\section{Thermal desorption peak of a diffusion-limited film}

A film occupies $0<x<L$. Its back face $x=0$ is sealed, and its free surface $x=L$ is a perfect sink, where the concentration is zero. At the start the solute has the uniform concentration $c_0$. The film has one temperature throughout, a fixed thickness, and a diffusivity that depends on temperature alone,
\begin{equation}
D(T)=D_0\,e^{-E/kT},\qquad E>0 .
\label{eq:D}
\end{equation}
Heating is linear, $T=bt$ with $b>0$, and formally starts at $T=0$. Problem 6 treats a start at a finite temperature. The flux $J$ is the number of atoms leaving per unit surface area and time. The desorption peak is the maximum of $J$ during the ramp, and $T_p$ is its temperature.

\subsection*{Problem 1: The flux as a sum of modes}

Find $J$ and the fraction $R$ of the solute still in the film, for any heating history.

\textbf{Solution.} The diffusion equation is $\partial c/\partial t=D(T(t))\,\partial^2c/\partial x^2$. Since $D$ does not depend on $x$, a new time variable absorbs it:
\begin{equation}
\theta(t)=\frac{1}{L^2}\int_0^t D(T(t'))\,dt',\qquad \xi=\frac{x}{L},\qquad
\frac{\partial c}{\partial\theta}=\frac{\partial^2c}{\partial\xi^2}.
\label{eq:theta}
\end{equation}
The conditions $\partial c/\partial\xi=0$ at $\xi=0$ and $c=0$ at $\xi=1$ select the modes $\cos\mu_n\xi$ with
\begin{equation}
\mu_n=\left(n+\tfrac12\right)\pi,\qquad \lambda_n=\mu_n^2,\qquad n=0,1,2,\dots
\end{equation}
Mode $n$ decays as $e^{-\lambda_n\theta}$. Projecting the uniform profile on it gives the coefficient
\begin{equation}
a_n=2c_0\int_0^1\cos\mu_n\xi\,d\xi=\frac{2c_0(-1)^n}{\mu_n}.
\end{equation}
The outward flux is $-(D/L)\,\partial c/\partial\xi$ at $\xi=1$. There $\sin\mu_n=(-1)^n$, so the signs cancel and all modes contribute with equal weight:
\begin{equation}
J=\frac{c_0D}{L}\,S(\theta),\qquad S(\theta)=2\sum_{n=0}^{\infty}e^{-\lambda_n\theta}.
\label{eq:J}
\end{equation}
Integrating the profile over the film gives
\begin{equation}
R(\theta)=\sum_{n=0}^{\infty}\frac{2}{\lambda_n}\,e^{-\lambda_n\theta}.
\label{eq:R}
\end{equation}
Differentiation gives $dR/d\theta=-S$, which is the conservation of solute.

\subsection*{Problem 2: The condition for a stationary flux}

Derive the equation that $T_p$ satisfies with all modes kept.

\textbf{Solution.} At a maximum $d\ln J/dt=0$. From \eqref{eq:D} and $T=bt$,
\begin{equation}
\frac{d\ln D}{dt}=\frac{bE}{kT^2},
\end{equation}
and from \eqref{eq:theta}, $d\theta/dt=D/L^2$. Hence
\begin{equation}
\frac{bE}{kT_p^2}=\frac{D(T_p)}{L^2}\,G(\theta_p),\qquad
G(\theta)=-\frac{S'(\theta)}{S(\theta)}=
\frac{\sum_n\lambda_ne^{-\lambda_n\theta}}{\sum_n e^{-\lambda_n\theta}} .
\label{eq:peak}
\end{equation}
The left side is the rate at which heating accelerates diffusion. The right side is the rate at which depletion reduces the surface gradient. $G$ is a mean of the decay constants with positive weights, so it exceeds the smallest of them, $\lambda_0=\pi^2/4$. How far it exceeds $\lambda_0$ depends on $\theta_p$, the diffusion that has taken place before the peak.

\subsection*{Problem 3: Diffusion accumulated during the ramp}

Relate $\theta$ to the instantaneous diffusivity, and show that the flux has a maximum.

\textbf{Solution.} Put $z=E/kT$ and, inside the integral, $s=E/kT'$. Then $dT'=-E\,ds/(ks^2)$ and
\begin{equation}
\theta=\frac{1}{bL^2}\int_0^TD(T')\,dT'=C\int_z^\infty\frac{e^{-s}}{s^2}\,ds,\qquad
C=\frac{D_0E}{kbL^2}.
\label{eq:C}
\end{equation}
Define the dimensionless instantaneous diffusivity
\begin{equation}
u=\frac{kT^2D(T)}{bEL^2}=C\,\frac{e^{-z}}{z^2}.
\end{equation}
The ratio of the two is a function of $z$ alone:
\begin{equation}
\frac{\theta}{u}=\varphi(z)=z^2e^z\int_z^\infty\frac{e^{-s}}{s^2}\,ds .
\label{eq:phi}
\end{equation}
Integration by parts gives
\begin{equation}
\int_z^\infty\frac{e^{-s}}{s^2}ds=\frac{e^{-z}}{z^2}-2\int_z^\infty\frac{e^{-s}}{s^3}ds .
\end{equation}
The last integral is positive and smaller than $e^{-z}/z^3$. Therefore
\begin{equation}
1-\frac{2}{z}<\varphi(z)<1 ,
\label{eq:bounds}
\end{equation}
and $\varphi\to1$ when $kT/E\to0$.

For the existence of the maximum, consider both ends of the ramp. In $S$ the term $n=0$ is at most 2. Each later term is at most the integral of the decreasing function $2e^{-\pi^2\theta y^2}$ over the unit interval that ends at $y=n+\tfrac12$. Thus
\begin{equation}
S(\theta)\le2+2\int_0^\infty e^{-\pi^2\theta y^2}dy=2+\frac{1}{\sqrt{\pi\theta}} .
\end{equation}
As $T\to0$, $D\to0$. Also $D/\sqrt\theta=L\sqrt{bED/(kT^2\varphi)}\to0$, because the exponential in $D$ outweighs the power of $T$ and $\varphi\to1$. So $J\to0$. As $T\to\infty$, $D$ stays below $D_0$ while $\theta\to\infty$ and $S\to0$, so again $J\to0$. A positive continuous flux that vanishes at both ends has an interior maximum, and there \eqref{eq:peak} holds.

\subsection*{Problem 4: Control by the slowest mode}

Evaluate the contribution of the faster modes to the peak condition.

\textbf{Solution.} In terms of $u$, condition \eqref{eq:peak} reads $u_pG(\theta_p)=1$. With \eqref{eq:phi} it becomes
\begin{equation}
\theta_p\,G(\theta_p)=\varphi(z_p).
\label{eq:thetaG}
\end{equation}
Separate the slowest mode by writing $G=\lambda_0(1+\delta)$. The decay constants obey $\lambda_n-\lambda_0=n(n+1)\pi^2$. With $q=e^{-2\pi^2\theta}$,
\begin{equation}
\delta=\frac{4\sum_{n\ge1}n(n+1)\,q^{n(n+1)/2}}{\sum_{n\ge0}q^{n(n+1)/2}}=8q+O(q^2).
\label{eq:delta}
\end{equation}
Since $2\pi^2=8\lambda_0$, equation \eqref{eq:thetaG} gives
\begin{equation}
q_p=\exp\!\left[-\frac{8\,\varphi(z_p)}{1+\delta}\right].
\end{equation}
On the solution with small $q_p$, the correction $\delta$ can be dropped from the exponent to leading order:
\begin{equation}
\delta\simeq8\,e^{-8\varphi(z_p)} .
\label{eq:deltapeak}
\end{equation}
The ratio $\lambda_1/\lambda_0=9$ has set both eights. The second mode decays nine times as fast as the first, and by the time of the peak the first has itself decayed by the factor $e^{-\varphi/(1+\delta)}$.

In the limit $kT_p/E\to0$, where $\varphi=1$, the numerical root of $\theta G(\theta)=1$ near $4/\pi^2$ is $\theta_p=$ 0.4042. It gives $\delta=$ 0.00274, against 0.00268 from \eqref{eq:deltapeak}. Setting $\delta=0$ gives the peak condition
\begin{equation}
\boxed{\;\frac{bE}{kT_p^2}\simeq\frac{\pi^2D(T_p)}{4L^2}\;}
\label{eq:result}
\end{equation}
Its premises are those of the opening paragraph, together with $8e^{-8\varphi}\ll1$.

\subsection*{Problem 5: Peak temperature, shift and retained fraction}

Solve \eqref{eq:result} for the temperature. Find the shift caused by the faster modes, the dependence on $b$ and $L$, and the state of the film at the peak.

\textbf{Solution.} Let $T_1$ be the solution of \eqref{eq:result} and $z_1=E/kT_1$. Then $z_1^2e^{z_1}=\pi^2C/4$. The square root, divided by 2, is $(z_1/2)e^{z_1/2}=\pi\sqrt C/4$. The Lambert function $W$, defined by $We^W=y$ for $y>0$, gives
\begin{equation}
T_1=\frac{E}{2k\,W\!\left(\dfrac{\pi}{4L}\sqrt{\dfrac{D_0E}{kb}}\right)} .
\label{eq:T1}
\end{equation}
This solution is unique, because the left side of \eqref{eq:result} falls with temperature and the right side rises.

With the faster modes, the right side of \eqref{eq:result} is multiplied by $1+\delta$. Taking logarithms and expanding about $T_1$ gives $-2\,\Delta T/T_1=\delta+z_1\,\Delta T/T_1$, or
\begin{equation}
\frac{T_p-T_1}{T_1}\simeq-\frac{\delta}{z_1+2}.
\label{eq:shift}
\end{equation}
The faster modes lower the peak temperature, and the strong temperature dependence of $D$ divides their effect by $z_1+2$.

Equation \eqref{eq:T1} contains $b$ and $L$ in the combination $bL^2$. Differentiating the logarithm of \eqref{eq:result} gives
\begin{equation}
\frac{\partial\ln T_1}{\partial\ln b}=\frac{1}{z_1+2},\qquad
\frac{\partial\ln T_1}{\partial\ln L}=\frac{2}{z_1+2}.
\end{equation}
Two ramps with rates $b$ and $b'$ and peaks at $T_p$ and $T_p'$ determine the activation energy without knowledge of $D_0$ or $L$. Dividing \eqref{eq:result} for one ramp by that for the other yields
\begin{equation}
E\simeq\frac{k\,\ln\!\left[b'T_p^2/(bT_p'^2)\right]}{1/T_p-1/T_p'} .
\label{eq:twob}
\end{equation}

For the state of the film, keep the slowest mode, for which $\lambda_0\theta_p\simeq\varphi(z_p)$. Equations \eqref{eq:R} and \eqref{eq:J}, with $D(T_p)$ taken from \eqref{eq:result}, become
\begin{equation}
R_p\simeq\frac{8}{\pi^2}\,e^{-\varphi(z_p)},\qquad
J_p\simeq\frac{8}{\pi^2}\,c_0L\,\frac{bE}{kT_p^2}\,e^{-\varphi(z_p)} .
\label{eq:state}
\end{equation}
The second expression is the retained areal density $c_0LR_p$ multiplied by the rate $bE/kT_p^2$.

\subsection*{Problem 6: Hydrogen in an amorphous silicon film}

A model film of amorphous silicon, 100 nm thick, lies on a layer that blocks hydrogen. Hydrogen leaves through the free surface, which is taken as a perfect sink. The diffusion parameters are assumed: $D_0=$ 0.01 cm$^2$/s and $E=$ 1.5 eV. The initial hydrogen concentration is also assumed, $c_0=$ 10²¹ cm$^{-3}$. The ramp rate is $b=$ 0.5 K/s. Find the peak temperature, test the slowest-mode condition against the full series, and find the hydrogen content and flux at the peak.

\textbf{Solution.} The blocking layer is the sealed back face, so $L$ is the full film thickness. Equation \eqref{eq:C} gives $C=$ 3.48 × 10¹², and \eqref{eq:T1} gives
\begin{equation}
z_1=2W\!\left(\frac{\pi\sqrt C}{4}\right),\qquad T_1=\frac{E}{kz_1},
\end{equation}
with the values $z_1=$ 23.47 and $T_1=$ 741.7 K.

\emph{Test against the full series.} The root of \eqref{eq:peak} with the first ten modes is $T_p=$ 741.5 K. A direct numerical search for the maximum of the flux \eqref{eq:J} within five percent of $z_1$ gives the same temperature. At this peak:

\begin{center}
\begin{tabular}{ll}
quantity & value \\ \hline
$D(T_p)$ & 6.38 × 10⁻¹³ cm$^2$/s \\
$\varphi(z_p)$ & 0.924 \\
$\theta_p$ & 0.373 \\
$\delta$ from the mode sums & 0.00511 \\
$\delta$ from \eqref{eq:deltapeak} & 0.00492 \\
$T_1-T_p$ from the two roots & 0.148 K \\
$T_1-T_p$ from \eqref{eq:shift} & 0.149 K
\end{tabular}
\end{center}

The shift is less than one kelvin, so the slowest mode fixes the peak temperature of this model film to that accuracy.

At what stage of the ramp does the slowest mode take over the flux? The plot compares the full series \eqref{eq:J} with its term $n=0$ alone, for the assumed $D_0$, $E$ and $c_0$ and with $L=$ 100 nm and $b=$ 0.5 K/s held fixed. The faster modes raise the flux clearly on the rising side, but the two curves merge before the maximum, which lies at the marked $T_1$ to within the small shift found above.

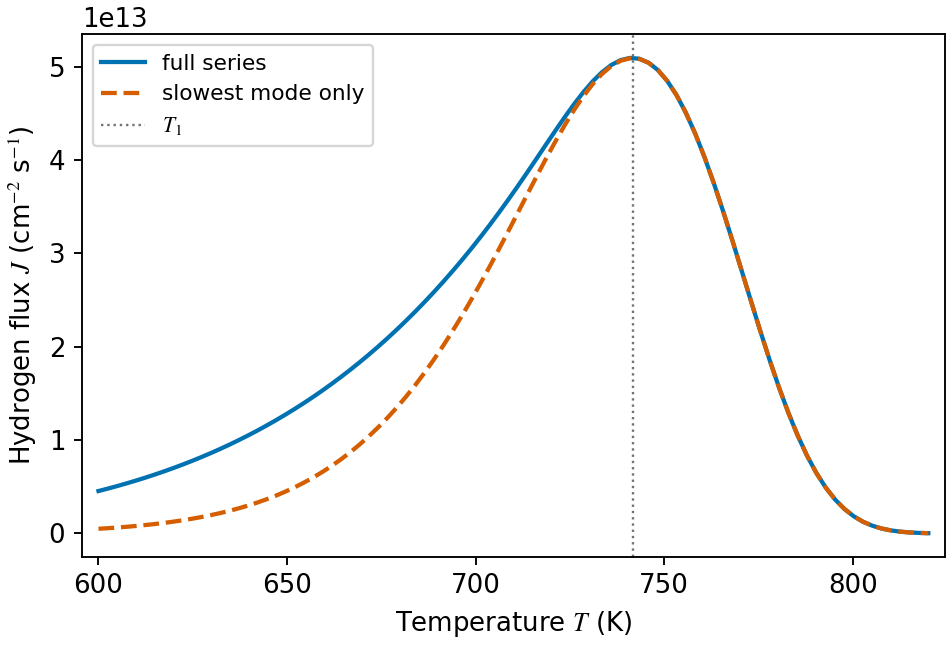

\emph{Hydrogen content and flux.} The initial areal density is $c_0L=$ 1.00 × 10¹⁶ cm$^{-2}$. The full sums give a retained fraction $R_p=$ 0.323 and a flux $J_p=$ 5.09 × 10¹³ cm$^{-2}$s$^{-1}$, counted in hydrogen atoms. Equation \eqref{eq:state} gives 0.322 and 5.09 × 10¹³ cm$^{-2}$s$^{-1}$. More than half of the hydrogen has left before the flux reaches its maximum.

\emph{Start at a finite temperature.} Let the film be uniform when the ramp passes $T_0=$ 300 K. Then $\theta(T)$ is replaced by $\theta(T)-\theta(T_0)$, with $\theta(T_0)=$ 6.3 × 10⁻¹⁷ in this model. Every term of $S$ tends to 2 as its argument tends to zero, so the sum diverges and the flux begins with a spike at the sudden opening of the sink. The desorption peak is the later maximum. Since $\theta(T_0)$ is less than a millionth of $\theta_p$, subtracting it leaves $\delta$ at the peak small, and condition \eqref{eq:result} applies to this start as well.

\emph{Change of thickness and rate.} For a film twice as thick, heated at the same rate, \eqref{eq:T1} gives 784.2 K. Reducing the rate to $b/4$ restores $bL^2$ and returns the peak to $T_1$. For the original thickness and a second ramp at $b'=$ 5 K/s, the full series puts the peak at $T_p'=$ 814.9 K. Inserting the two full-series peak temperatures into \eqref{eq:twob} returns $E=$ 1.5002 eV, which agrees with the assumed activation energy to within one part in a thousand.